# Appendix A. The Miller–Good map and the uniform Airy approximation for a field-emission barrier

## A.1 The comparison equation

An electron of mass $m$ and energy $E$, moving along $x$ in the potential energy $V(x)$, obeys

$$\psi''+Q\psi=0,\qquad Q(x)=\frac{2m}{\hbar^2}\,[E-V(x)]. \tag{A1}$$

A prime denotes the derivative of a function with respect to its argument. Let $z(x)$ be real and smooth with $z'\neq0$, and write $\psi=a\,\phi(z)$ with $a=|z'|^{-1/2}$. Two differentiations give

$$\psi''=a z'^2\,\phi''+(2a'z'+az'')\,\phi'+a''\phi .$$

The middle term vanishes because $a'/a=-z''/(2z')$. Differentiating this relation once more gives $a''/a=-\tfrac12\{z;x\}$, with the Schwarzian derivative

$$\{z;x\}=\frac{z'''}{z'}-\frac32\left(\frac{z''}{z'}\right)^2 .$$

The substitution therefore maps (A1) onto the comparison equation $\phi''+G(z)\phi=0$ when

$$Q=G(z)\,z'^2+\tfrac12\{z;x\}. \tag{A2}$$

This is the Miller–Good relation. It holds for increasing and for decreasing maps, and no approximation has entered it.

## A.2 The uniform Airy approximation

Let $Q$ be smooth with a single, simple zero at the turning point $x_t$. The barrier lies at $x<x_t$, where $\kappa=\sqrt{-Q}$ is real, and the allowed region lies at $x>x_t$. The choice $G=-z$ gives the Airy equation $\phi''=z\phi$, which also has one simple turning point. The approximation consists in dropping the Schwarzian from (A2). The resulting map, written $\zeta$, obeys $\zeta\zeta'^2=-Q$, and the solution that vanishes at $x_t$ is

$$\tfrac23|\zeta|^{3/2}=S(x)\equiv\left|\int_x^{x_t}\sqrt{|Q(\tilde x)|}\,d\tilde x\right|, \tag{A3}$$

with $\zeta>0$ in the barrier and $\zeta<0$ outside it, so that $\zeta'<0$. Since $|\zeta'|^{-1/2}=(\zeta/(-Q))^{1/4}$, the approximate solution that decays into the barrier is $(\zeta/(-Q))^{1/4}\mathrm{Ai}(\zeta)$. A second one has Bi in place of Ai. For emission we take the combination

$$u=\sqrt\pi\left(\frac{\zeta}{-Q}\right)^{1/4}w(\zeta),\qquad w=\mathrm{Bi}+i\,\mathrm{Ai}. \tag{A4}$$

The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ gives it unit flux toward positive $x$, in the sense $\mathrm{Im}(u^*u')=1$. For large $|\zeta|$ the leading asymptotic forms of the Airy functions turn (A4) into the WKB waves

$$u\simeq\kappa^{-1/2}e^{S}\quad(\zeta\gg1),\qquad u\simeq Q^{-1/4}e^{i(S+\pi/4)}\quad(\zeta\ll-1). \tag{A5}$$

The second is an outgoing wave.

### Regularity at the turning point

Both forms in (A5) diverge at $x_t$, but $u$ does not. Put $s=x_t-x$ and $-Q=s f(s)$, where $f$ is smooth and positive. Rescaling the integration variable in (A3) gives, for either sign of $s$,

$$\zeta=s\left[\frac32\int_0^1\sqrt{t\,f(st)}\;dt\right]^{2/3}.$$

The bracket is smooth and positive. Hence $\zeta$ and $\zeta/(-Q)$ are smooth, $\zeta'$ does not vanish, and both $u$ and $\{\zeta;x\}$ are finite through the turning point.

To obtain their values there, expand $-Q=q_1s+q_2s^2+q_3s^3+\dots$ and $\zeta=q_1^{1/3}(s+c_2s^2+c_3s^3+\dots)$. Matching powers in $\zeta\zeta'^2=-Q$ gives $5c_2=q_2/q_1$ and $7c_3+8c_2^2=q_3/q_1$. The Schwarzian at $s=0$ is $6(c_3-c_2^2)$, and $\mathrm{Bi}(0)=\sqrt3\,\mathrm{Ai}(0)$, so

$$|u(x_t)|^2=\frac{4\pi\,\mathrm{Ai}(0)^2}{q_1^{1/3}},\qquad \{\zeta;x\}_{x_t}=\frac{6q_3}{7q_1}-\frac{18q_2^2}{35q_1^2}. \tag{A6}$$

### The dropped term

Away from $x_t$, logarithmic differentiation of $\zeta\zeta'^2=-Q$ gives

$$\frac{\zeta''}{\zeta'}=\frac{Q'}{2Q}-\frac{\zeta'}{2\zeta},\qquad \{\zeta;x\}=\frac{Q''}{2Q}-\frac{5Q'^2}{8Q^2}-\frac{5Q}{8\zeta^3}. \tag{A7}$$

The first two terms of this Schwarzian are $\{S;x\}$, the term dropped in the WKB choice $z=S$, $G=\pm1$. They diverge as $-5/(8s^2)$, and the third term cancels the divergence.

Equation (A2) expresses the effect of the dropped term in two ways. First, if a solution of (A1) is written as $\psi=|\zeta'|^{-1/2}W(\zeta)$, then

$$W''=(\zeta+\varepsilon)\,W,\qquad \varepsilon=\frac{\{\zeta;x\}}{2\zeta'^2}, \tag{A8}$$

so the approximation sets $\varepsilon$ to zero. Second, $u$ satisfies $u''+(Q+\tfrac12\{\zeta;x\})u=0$. It is thus an exact solution for the potential energy $V+\Delta V$, where

$$\Delta V=-\frac{\hbar^2}{4m}\{\zeta;x\}. \tag{A9}$$

## A.3 A one-mode emitter

The emitter is a free-electron model of a metal cathode such as tungsten. Its parameters are assumed, and all numbers below belong to the model. The metal fills $x<0$, where $V=0$. In the vacuum the potential energy consists of a step $U$ and the contribution of an electric field of magnitude $Fe^{-x/L}$, with no image term:

$$V(x)=U-eFL\left(1-e^{-x/L}\right),\qquad x>0. \tag{A10}$$

The factor $e$ in $eF$ is the positive elementary charge. We follow a single mode, with energy $E$ of motion normal to the surface and $0<E<U$. It meets a barrier of height $\Phi=U-E$, and we require $eFL>\Phi$ so that a turning point exists. The map is applied on $x>0$, and the step is treated by matching.

In the metal $\psi=Ae^{ikx}+Be^{-ikx}$, with $k=\sqrt{2mE}/\hbar$. Let the vacuum solution be outgoing, with $\mathrm{Im}(\psi^*\psi')=1$. Continuity of $\psi$ and $\psi'$ at the surface gives $A=[k\psi(0)-i\psi'(0)]/(2k)$. The incident flux in the same normalisation is $k|A|^2$, so the transmission probability is

$$T=\frac{4k}{k^2|\psi(0)|^2+|\psi'(0)|^2+2k}. \tag{A11}$$

The uniform approximation $T_u$ follows by inserting $u$ and

$$u'=\sqrt\pi\,|\zeta'|^{-1/2}\left[\zeta'\,w'(\zeta)-\frac{\zeta''}{2\zeta'}\,w(\zeta)\right],$$

with $\zeta''/\zeta'$ from (A7). At the surface $Q'/Q=-eF/\Phi$ and $\zeta'=-\kappa_0/\sqrt{\zeta_0}$, where $\kappa_0=\sqrt{2m\Phi}/\hbar$ and $\zeta_0=\zeta(0)$.

The WKB value is defined by inserting the first form of (A5), differentiating its exponential but not its prefactor, and omitting the term $2k$ from the denominator:

$$T_{\rm WKB}=\frac{4k\kappa_0}{k^2+\kappa_0^2}\,e^{-2S(0)}. \tag{A12}$$

## A.4 Uniform field: the Schwarzian vanishes

The smallest case is the limit $L\to\infty$, in which $V=U-eFx$. Then

$$-Q=\frac{x_t-x}{\ell^3},\qquad x_t=\frac{\Phi}{eF},\qquad \ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3}.$$

Equation (A3) gives $\zeta=(x_t-x)/\ell$. This map is linear, so $\{\zeta;x\}=0$ and nothing has been dropped: $u=\sqrt{\pi\ell}\,w(\zeta)$ solves (A1) exactly throughout the vacuum. Equation (A11) becomes

$$T=T_u=\frac{4}{2+\pi k\ell\,|w(\zeta_0)|^2+\dfrac{\pi}{k\ell}\,|w'(\zeta_0)|^2},\qquad \zeta_0=\frac{x_t}{\ell}. \tag{A13}$$

For $\zeta_0\gg1$ it reduces to (A12), which here takes the Fowler–Nordheim form

$$T_{\rm WKB}=\frac{4\sqrt{E\Phi}}{U}\exp\left(-\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar eF}\right). \tag{A14}$$

Take the free-electron mass, a field of 5 V/nm, an assumed step of 12 eV and an assumed work function of 4.5 eV, which is the value of $\Phi$ when $E$ equals the Fermi energy. Then $\ell$ = 0.197 nm, $x_t$ = 0.900 nm and $\zeta_0$ = 4.57. The transmission (A13) is 4.188 × 10⁻⁶, and its limiting form (A14) gives 4.199 × 10⁻⁶.

## A.5 Decaying field: the Schwarzian in closed form

A finite $L$ makes the Schwarzian nonzero and leaves the problem solvable. Define

$$p=\frac{\sqrt{2m(eFL-\Phi)}}{\hbar},\qquad \nu=2pL,\qquad x_t=L\ln\frac{eFL}{eFL-\Phi},\qquad y=e^{s/2L}.$$

Then $Q=p^2(1-y^2)$, the barrier is the region $y>1$, and $p$ is the wave number far from the surface.

### Solution with the Schwarzian kept

Choose the map $z=\nu y$. It has $z'=-z/(2L)$ and the constant Schwarzian $\{z;x\}=-1/(8L^2)$. Since $Q=(\nu^2-z^2)/(4L^2)$, the full relation (A2) is satisfied by

$$G(z)=\frac{\nu^2+\tfrac14}{z^2}-1 .$$

The $\tfrac14$ is the contribution of the Schwarzian. This comparison equation is solved by $\sqrt z\,I_{\pm i\nu}(z)$, where $I$ is the modified Bessel function, and the factor $|z'|^{-1/2}$ cancels the square root.

As $x\to\infty$, $z\to0$ and $I_{-i\nu}(z)\simeq(z/2)^{-i\nu}/\Gamma(1-i\nu)$, which is proportional to $e^{ipx}$. With $|\Gamma(1-i\nu)|^2=\pi\nu/\sinh\pi\nu$, the outgoing solution of unit flux is, up to a constant phase,

$$\psi=\left(\frac{2\pi L}{\sinh\pi\nu}\right)^{1/2}I_{-i\nu}(\nu y). \tag{A15}$$

Its derivative follows from $2I_\mu'=I_{\mu-1}+I_{\mu+1}$. Inserting both in (A11) gives the exact transmission $T$ of the model.

### Solution with the Schwarzian dropped

With $dx=-2L\,dy/y$, the integral (A3) is elementary:

$$S=\nu\left[\sqrt{y^2-1}-\arccos\frac1y\right]\quad(y\ge1),$$

$$S=\nu\left[\operatorname{arcosh}\frac1y-\sqrt{1-y^2}\right]\quad(y\le1).$$

These expressions fix $\zeta$ and hence $u$. Substituting $Q$ in (A7) and (A8) gives the dropped term,

$$\varepsilon=\frac{5}{16\zeta^2}-\frac{\zeta\,y^2(y^2+4)}{4\nu^2(y^2-1)^3}. \tag{A16}$$

Because $\zeta$ is $\nu^{2/3}$ times a function of $y$, $\varepsilon$ is $\nu^{-4/3}$ times a function of $y$. The dropped term is therefore controlled by the single parameter $\nu$.

Each term of (A16) diverges at $y=1$, and the general result (A6) gives the limit of their difference. Here $-Q=p^2(e^{s/L}-1)$, so $q_1=p^2/L$, $q_2/q_1=1/(2L)$ and $q_3/q_1=1/(6L^2)$. At the turning point, therefore,

$$\{\zeta;x\}=\frac{1}{70L^2},\qquad \varepsilon=\frac{2^{1/3}}{70\,\nu^{4/3}},\qquad \Delta V=-\frac{\hbar^2}{280\,mL^2}. \tag{A17}$$

All three vanish as $L\to\infty$ at fixed $F$ and $\Phi$, in agreement with Section A.4.

## A.6 Numerical comparison

Keep the parameters of Section A.4 and take an assumed decay length $L$ = 2 nm. At the Fermi energy, $\nu$ = 48.1 and $x_t$ = 1.20 nm. By (A17), dropping the Schwarzian amounts to lowering the potential energy at the turning point by 0.0680 meV.

Table A1 compares the densities across the turning point. With unit flux they have the dimension of length. The WKB density, from (A5), is $e^{2S}/\kappa$ in the barrier and $Q^{-1/2}$ outside it.

**Table A1.** Densities at the Fermi energy, from (A15), (A4) and (A5). Positive $s$ lies in the barrier.

| $s$ (nm) | $\zeta$ | $\varepsilon$ | $\lvert\psi\rvert^2$ (nm) | $\lvert u\rvert^2$ (nm) | $\lvert u/\psi\rvert^2-1$ | WKB (nm) |
|---|---|---|---|---|---|---|
| 1 | 4.39 | 5.79 × 10⁻⁵ | 22026 | 22018 | −3.6 × 10⁻⁴ | 2.15 × 10⁴ |
| 0.02 | 0.0834 | 1.02 × 10⁻⁴ | 0.40424 | 0.40421 | −8.3 × 10⁻⁵ | 0.857 |
| 0 | 0 | 1.03 × 10⁻⁴ | 0.38045 | 0.38042 | −7.9 × 10⁻⁵ | $\infty$ |
| −0.02 | −0.0832 | 1.04 × 10⁻⁴ | 0.35942 | 0.35940 | −7.5 × 10⁻⁵ | 0.834 |
| −1 | −3.97 | 1.52 × 10⁻⁴ | 0.13237 | 0.13237 | −1.9 × 10⁻⁵ | 0.133 |

At all five points the uniform density is within one part in a thousand of the exact one, and $\varepsilon$ passes smoothly through the value (A17). The WKB density exceeds the exact one by more than half at the two points next to the turning point, and it is infinite at the turning point itself.

Raising $E$ at fixed potential lowers $\Phi$ and moves the turning point toward the surface, where the matching is done. Table A2 follows the transmission along this path.

**Table A2.** Transmission through the barrier (A10). The first row is at the Fermi energy.

| $\Phi$ (eV) | $\nu$ | $\zeta_0$ | $T$ | $T_u$ | $T_u/T-1$ | $T_{\rm WKB}$ |
|---|---|---|---|---|---|---|
| 4.5 | 48.1 | 5.30 | 1.6737 × 10⁻⁷ | 1.6744 × 10⁻⁷ | 3.9 × 10⁻⁴ | 1.672 × 10⁻⁷ |
| 2 | 58.0 | 2.15 | 0.020595 | 0.020599 | 2.0 × 10⁻⁴ | 0.02204 |
| 0.5 | 63.2 | 0.515 | 0.36613 | 0.36616 | 6.3 × 10⁻⁵ | 0.4882 |
| 0.01 | 64.8 | 0.0102 | 0.51220 | 0.51222 | 3.8 × 10⁻⁵ | 0.1153 |

As $\Phi\to0$, the WKB value (A12) vanishes as $\Phi^{1/2}$, and in the last row it is less than half of $T$. The uniform value tends to a nonzero limit, because $u$ and $u'$ stay finite when the turning point reaches the surface. In every row $T_u$ exceeds $T$ by less than one part in a thousand. Since $T_u$ is the exact transmission for the vacuum potential $V+\Delta V$, this difference is entirely the effect of the Schwarzian term (A9).

The uniform and exact transmissions are indistinguishable in the figure and level off together as the barrier vanishes, whereas the WKB value first overshoots them and then falls toward zero. The three are plotted against $\Phi$, which is varied through $E$ at fixed $U$ = 12 eV, $F$ = 5 V/nm and $L$ = 2 nm. The vertical line marks $\Phi=eF\ell$ = 0.98 eV, where $\zeta_0$ is close to 1; the WKB form is reliable only well to the right of it.

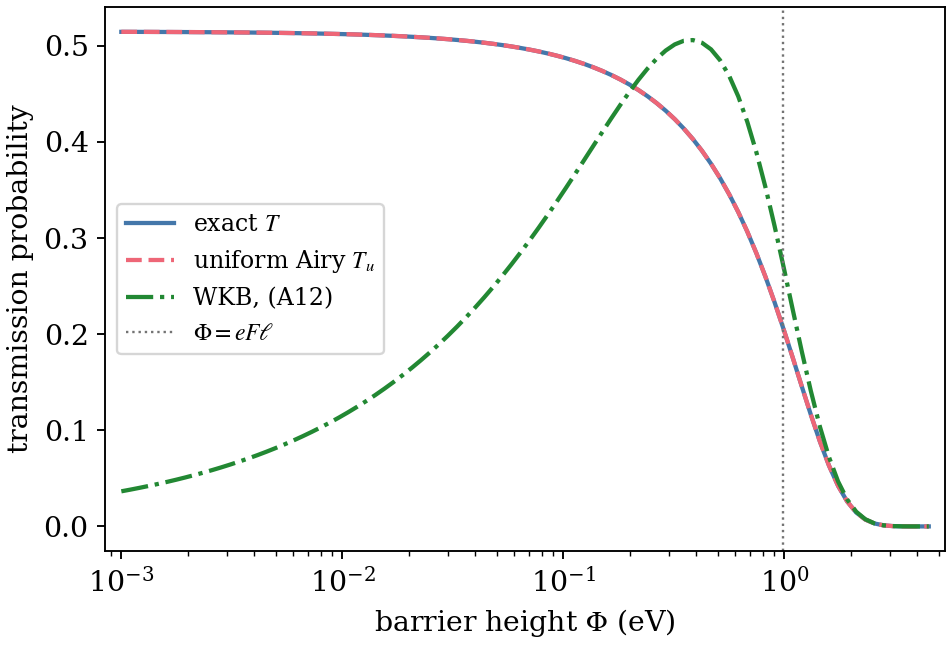

